# A contact with a poorer interface

Current in a thin semiconductor layer enters a metal contact gradually, over a characteristic transfer length $L_T=\sqrt{\rho_c/R_{sh}}$. Here $\rho_c$ is the specific resistance of the interface and $R_{sh}$ the sheet resistance of the layer. The curves come from a transmission-line model with material parameters close to those of n-type 4H-SiC. The contacts have length $d$ and the same width $W$; the contact resistance $R_c$ is the voltage at the front edge divided by the total current.

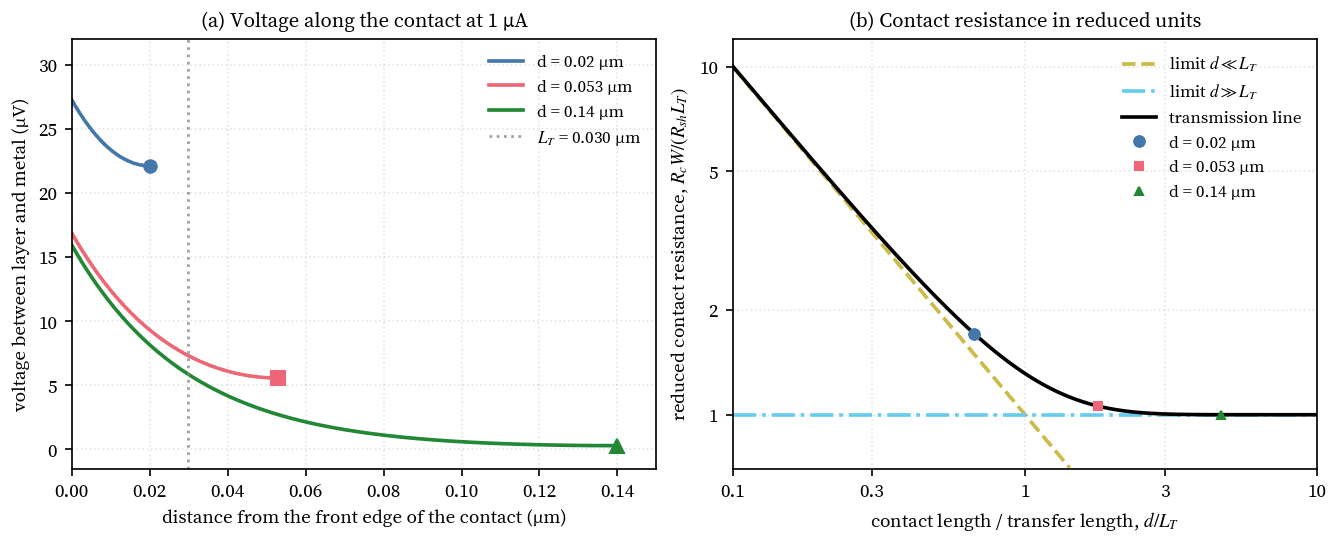

## Exercise

A process change makes $\rho_c$ four times larger, leaving $R_{sh}$ and $W$ unchanged.

1. Find $R_c$ of the 0.053 µm contact before and after the change.
2. Can lengthening this contact restore its original resistance?

## Solution

**1.** In panel (a), the salmon curve starts at about 17 µV. At 1 µA, this gives $R_c\approx17\ \Omega$ before the change.

To find the new value, first get the scale of panel (b). The green triangle lies on the long-contact limit, so its front-edge voltage, about 16 µV, gives $R_{sh}L_T/W\approx16\ \Omega$.

Quadrupling $\rho_c$ doubles $L_T$. This has two effects:

- The resistance scale doubles to $32\ \Omega$.
- The salmon square moves along the black curve from $d/L_T\approx1.8$ to $0.9$, where the reduced resistance is about 1.4.

Hence

$$R_c\approx1.4\times32\ \Omega\approx45\ \Omega.$$

The resistance grows by a factor of about 2.6. This lies between the two limiting laws: $R_c\propto\rho_c$ for a short contact, which would give 4, and $R_c\propto\sqrt{\rho_c}$ for a long one, which would give 2.

**2.** No. The black curve never falls below 1, so even a very long contact keeps about $32\ \Omega$, well above the original $17\ \Omega$. Extra metal far beyond $L_T$ carries almost no current, because the voltage driving it across the interface has already died away, as the green curve's tail shows.

The run behind this took 0.02 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
